\section*{Talbot gaps of a periodic proximity mask: limits and scaling}

\subsection*{Premises and the repeat distance}

I take an infinite line grating of period $p$, clear fraction $d$ with $0<d<1$, and transmission 1 in the openings and 0 elsewhere. A monochromatic plane wave of unit amplitude falls on it at normal incidence. The field is scalar, the mask is thin, and the field just behind it equals the transmission $t(x)$. The gap $z$ is filled with a uniform lossless medium in which the wavelength is $\lambda$. Time dependence is $e^{-i\omega t}$, the origin of $x$ is the centre of an opening, and intensity means $|u|^2$.

With $k=2\pi/\lambda$ and $s=\lambda/p$, each Fourier order solves the Helmholtz equation separately:
\begin{equation}
u(x,z)=\sum_m c_m\,e^{2\pi i m x/p}\,e^{i k w_m z},\qquad
w_m=\sqrt{1-m^2s^2},\qquad
c_m=\frac{\sin(\pi m d)}{\pi m},\quad c_0=d .
\end{equation}
For $|m|s>1$ I choose $w_m=i\sqrt{m^2s^2-1}$, so that the order decays away from the mask.

Suppose that orders $0$ and $\pm1$ alone carry the field. Apart from the common factor $e^{ikz}$, the first orders lag by $\phi=2\pi z(1-w_1)/\lambda$. The pattern returns when $\phi=2\pi$:
\begin{equation}
Z=\frac{\lambda}{1-\sqrt{1-s^2}}=\frac{p^2}{\lambda}\left(1+\sqrt{1-s^2}\right).
\end{equation}
The second form follows on multiplying numerator and denominator by $1+w_1$. At $z=Z/2$ the first orders change sign, which shifts the pattern by $p/2$. I therefore count $Z$ as the distance between unshifted images.

\subsection*{What dimensions fix}

The lengths $p$ and $\lambda$ and the pure number $d$ allow $Z=\lambda F(p/\lambda,d)$, and no more can be said from dimensions alone. The paraxial limit removes one more freedom. Writing $u=a\,e^{ikz}$ and dropping $\partial_z^2a$ gives
\begin{equation}
\partial_z a=\frac{i\lambda}{4\pi}\,\partial_x^2a .
\end{equation}
With $x=pX$ and $z=(p^2/\lambda)\zeta$ this becomes $\partial_\zeta a=(i/4\pi)\,\partial_X^2a$, which contains no parameter. The repeat must then be $C\,p^2/\lambda$. Order $m$ acquires the factor $e^{-i\pi m^2\zeta}$. Order 1 first returns at $\zeta=2$, and every other order returns there too, so
\begin{equation}
Z_{\rm p}=\frac{2p^2}{\lambda}.
\end{equation}
At $\zeta=1$ the factor is $(-1)^{m^2}=(-1)^m$, which is again the half-period shift.

\subsection*{Period and wavelength}

\paragraph{Large period, $s\to0$.} Expanding the square root gives
\begin{equation}
Z=\frac{2p^2}{\lambda}-\frac{\lambda}{2}-\frac{\lambda^3}{8p^2}-\dots
\end{equation}
The leading correction is half a wavelength, whatever the period. Without expansion,
\begin{equation}
Z_{\rm p}-Z=\frac{p^2}{\lambda}(1-w_1)=\frac{\lambda}{1+w_1},
\end{equation}
so the paraxial gap is too long by an amount between $\lambda/2$ and $\lambda$ for every $p>\lambda$.

\paragraph{Period just above the wavelength.} I put $p=\lambda(1+\delta)$ with $\delta\to0^+$. Then $w_1\simeq\sqrt{2\delta}$, and the geometric series for $1/(1-w_1)$ gives
\begin{equation}
Z=\lambda\left(1+\sqrt{2\delta}+2\delta+\dots\right).
\end{equation}
The repeat tends to one wavelength, with a slope in $p$ that diverges at the cutoff.

\paragraph{Crossover.} Differentiating $Z$ gives the local exponents
\begin{equation}
\left.\frac{\partial\ln Z}{\partial\ln\lambda}\right|_p=-\frac1{w_1},\qquad
\left.\frac{\partial\ln Z}{\partial\ln p}\right|_\lambda=1+\frac1{w_1}.
\end{equation}
They sum to 1, as $Z=\lambda F(p/\lambda)$ demands. The exponent of $p$ rises from 2 at large period without bound towards the cutoff. I place the crossover where it reaches 3, that is at $w_1=1/2$ and $p=2\lambda/\sqrt3$.

The repeat distance follows the near-cutoff series at small $\delta$ and joins the paraxial law at large period, while towards the cutoff it tends to one wavelength and the paraxial value to two. Plotted is $Z/\lambda$ against $\delta=p/\lambda-1$ with both approximations; no other parameter enters. The vertical line marks the crossover at $p=2\lambda/\sqrt3$.

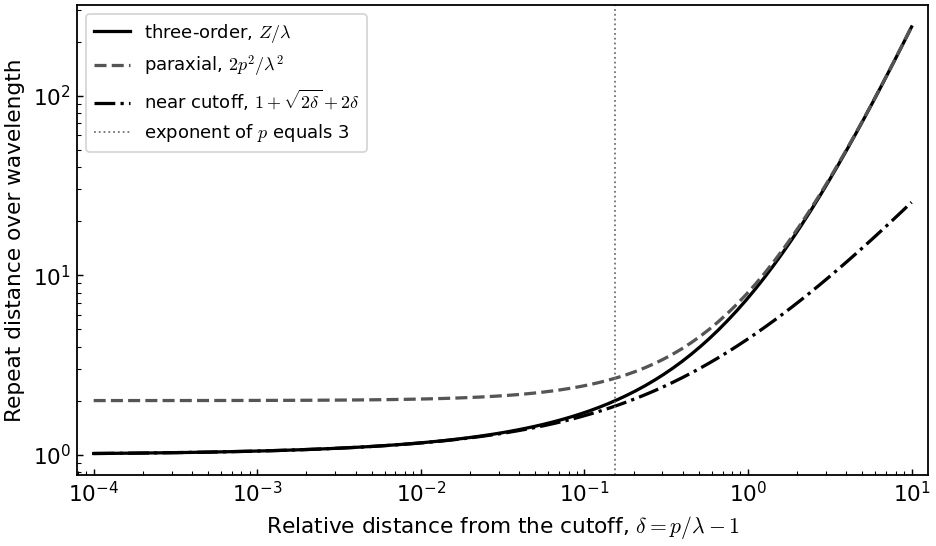

\paragraph{Period below the wavelength.} The first orders now decay as $e^{-\kappa_1z}$, and there is no repeat distance. For $\lambda\gg p$ the decay length is
\begin{equation}
\frac1{\kappa_1}=\frac{p}{2\pi}\left(1-\frac{p^2}{\lambda^2}\right)^{-1/2}
=\frac{p}{2\pi}\left(1+\frac{p^2}{2\lambda^2}+\dots\right),
\end{equation}
so the wavelength drops out and the period alone sets the reach of the pattern.

\subsection*{Which orders are present}

The three-order formula needs its premise checked against $p/\lambda$. Order $m$ propagates for $p>m\lambda$. For $\lambda<p<2\lambda$ the propagating field therefore repeats with $Z$ at any clear fraction. For equal lines and spaces, $d=1/2$, all even orders except 0 vanish, and the window widens to
\begin{equation}
\lambda<p<3\lambda .
\end{equation}
At $\lambda=193$~nm the wider window runs from 193~nm to 579~nm. My period of 500~nm lies inside it, but above $2\lambda$. Order 2 can propagate there, and the equal line and space widths are what remove it.

When a higher order $m$ does propagate, it has lagged by $r_m$ turns at $z=Z$:
\begin{equation}
r_m=\frac{1-w_m}{1-w_1}=m^2\,\frac{1+w_1}{1+w_m}
=m^2+\frac{m^2(m^2-1)}{4}\,s^2+\dots
\end{equation}
An integer $r_m$ restores that order. The excess $r_m-m^2$ grows steadily with $s$, because
\begin{equation}
\frac{d\ln r_m}{d(s^2)}=\frac{m^2}{2w_m(1+w_m)}-\frac{1}{2w_1(1+w_1)}>0
\qquad(m\ge2,\ w_m<w_1).
\end{equation}
I call an order restored when its excess is below a quarter turn. To leading order this requires
\begin{equation}
\frac p\lambda>m\sqrt{m^2-1}.
\end{equation}
For $m=2$ the estimate is $p/\lambda=3.46$, and the full ratio puts the crossover at 3.78. For $m=3$ the two values are 8.49 and 8.76.

The equal-line grating thus has three ranges. Below $3\lambda$ its propagating field repeats exactly. From $3\lambda$ to 8.76$\,\lambda$ the third order misses the quarter-turn criterion. Above that it meets it, and the paraxial image takes shape order by order. For large $m$ the last restored order is $m\simeq\sqrt{p/\lambda}$, so the finest restored detail scales as
\begin{equation}
\frac pm\simeq\sqrt{\lambda p}.
\end{equation}

\subsection*{Gap}

I now set $d=1/2$. The coefficient of $\cos(2\pi x/p)$ in the intensity comes from pairs of orders whose indices differ by 1. One index of each pair is even, and order 0 is the one even order present. Hence, for $p>\lambda$ and with all evanescent orders included,
\begin{equation}
A(z)=4c_0c_1\cos\frac{2\pi z}{Z}=\frac2\pi\cos\frac{2\pi z}{Z}.
\end{equation}
This harmonic repeats with $Z$ from zero gap onwards, even where higher orders spoil the rest of the profile.

\paragraph{Small gap.} The harmonic starts to fall quadratically:
\begin{equation}
A(z)=\frac2\pi\left(1-\frac{2\pi^2z^2}{Z^2}+\dots\right).
\end{equation}
The crossover from shadow to interference, taken as one radian of lag, lies at $z=Z/2\pi$. About any unshifted plane, a relative loss $\epsilon$ of the harmonic is reached at
\begin{equation}
\Delta z=\frac{Z}{2\pi}\arccos(1-\epsilon)\simeq\frac{Z\sqrt{2\epsilon}}{2\pi}.
\end{equation}
This tolerance inherits the scaling $p^2/\lambda$ at large period.

\paragraph{Loss of the near field.} For $2\lambda<p<3\lambda$ the slowest evanescent order present is the third. Its amplitude relative to the first is $\tfrac13e^{-\kappa_3z}$, with $\kappa_3=k\sqrt{9s^2-1}$. It falls to a fraction $\tau$ at
\begin{equation}
z_3=\frac{1}{\kappa_3}\ln\frac1{3\tau}.
\end{equation}
Once the evanescent orders are dropped, the profile is
\begin{equation}
I=\frac14+\frac2\pi\cos\frac{2\pi x}{p}\cos\frac{2\pi z}{Z}+\frac4{\pi^2}\cos^2\frac{2\pi x}{p}.
\end{equation}
At $z=Z/4$ the middle term vanishes and the period halves. What returns at $Z$ is this smooth profile, while the sharp edges at zero gap belong to the evanescent orders.

\paragraph{Large gap.} Under my premises the repeats continue without decay, but the paraxial planes drift away from them. At the $N$th paraxial plane the lag beyond $2\pi N$ is
\begin{equation}
2\pi N\left(\frac{Z_{\rm p}}{Z}-1\right)=2\pi N\,\frac{1-w_1}{1+w_1}.
\end{equation}
It reaches $\pi$, and the harmonic is reversed, at
\begin{equation}
N_{\rm r}=\frac{1+w_1}{2(1-w_1)}=\frac{2p^2}{\lambda^2}-1+\dots
\end{equation}
Here $N_{\rm r}$ is a real number that marks a crossover. The corresponding gap grows as $4p^4/\lambda^3$, two powers of $p$ faster than $Z$ itself.

\subsection*{Clear fraction}

The strength of order 2 relative to order 1 is $c_2/c_1=\cos\pi d$. Its limits are
\begin{equation}
\frac{c_2}{c_1}\simeq
\begin{cases}
1-\pi^2d^2/2, & d\to0,\\
-\pi\eta, & d=\tfrac12+\eta,\ \eta\to0,\\
-1+\pi^2(1-d)^2/2, & d\to1.
\end{cases}
\end{equation}
The magnitude is below one half for $1/3<d<2/3$, and I take these two values as the crossovers. If order 2 is the highest order that propagates ($2\lambda<p<3\lambda$), removing $e^{ikZ}$ and subtracting the propagating field at $z=0$ leaves a mismatch of largest amplitude
\begin{equation}
M=4|c_2|\,|\sin\pi r_2|\simeq4|\eta|\,|\sin\pi r_2| .
\end{equation}
A width error thus enters the repeated field linearly.

\subsection*{Index of the gap}

If the vacuum wavelength is $\lambda_0$ and the gap has index $n$, then $\lambda=\lambda_0/n$ in every formula above. At large period,
\begin{equation}
Z=\frac{2np^2}{\lambda_0}-\frac{\lambda_0}{2n}-\dots
\end{equation}
Raising $n$ lengthens the repeat, and order $m$ propagates once $n>m\lambda_0/p$. With equal lines and spaces the three-order window closes at $n=3\lambda_0/p$.

\subsection*{Numbers for the setting}

I use $p=500$~nm, $\lambda=\lambda_0=193$~nm, $n=1$ and $d=1/2$. My tolerances are $\epsilon=10\,\%$ for the harmonic and $\tau=1\,\%$ for the third order.

\begin{center}
\begin{tabular}{lll}
Quantity & Expression & Value\\ \hline
Wavelength over period & $s$ & 0.386\\
Paraxial repeat & $2p^2/\lambda$ & 2590.7 nm\\
Three-order repeat & $Z$ & 2490.3 nm\\
Half-shifted image & $Z/2$ & 1245.1 nm\\
Halved period & $Z/4$ & 622.6 nm\\
Paraxial excess & $\lambda/(1+w_1)$ & 100.4 nm\\
Its leading term & $\lambda/2$ & 96.5 nm\\
Exponent in $\lambda$ & $-1/w_1$ & −1.084\\
Exponent in $p$ & $1+1/w_1$ & 2.084\\
Period where that exponent is 3 & $2\lambda/\sqrt3$ & 223 nm\\
Shadow crossover & $Z/2\pi$ & 396 nm\\
Gap tolerance & $\Delta z$ & 179 nm\\
Third order down to $\tau$ & $z_3$ & 184 nm\\
Reversal of paraxial planes & $N_{\rm r}$ & 12.4\\
Index closing the window & $3\lambda_0/p$ & 1.158
\end{tabular}
\end{center}

The paraxial excess is smaller than $\Delta z$. At the first paraxial plane the harmonic keeps a fraction 0.968 of its full value, so the paraxial gap still meets my tolerance there. At $z=Z$ the third order has decayed through $\kappa_3Z=47.3$ factors of $e$.

To test the sensitivity to width, I make each opening 10~nm too wide, so $\eta=0.0200$. Order 2 then arrives at $Z$ after $r_2=4.70$ turns. The mismatch is $M=0.0643$, against a peak field of $\tfrac12+2/\pi=1.14$ for the three-order image with equal lines and spaces. At this period the repeat distance follows from $p$ and $\lambda$, while the fidelity of the repeat depends on the clear fraction.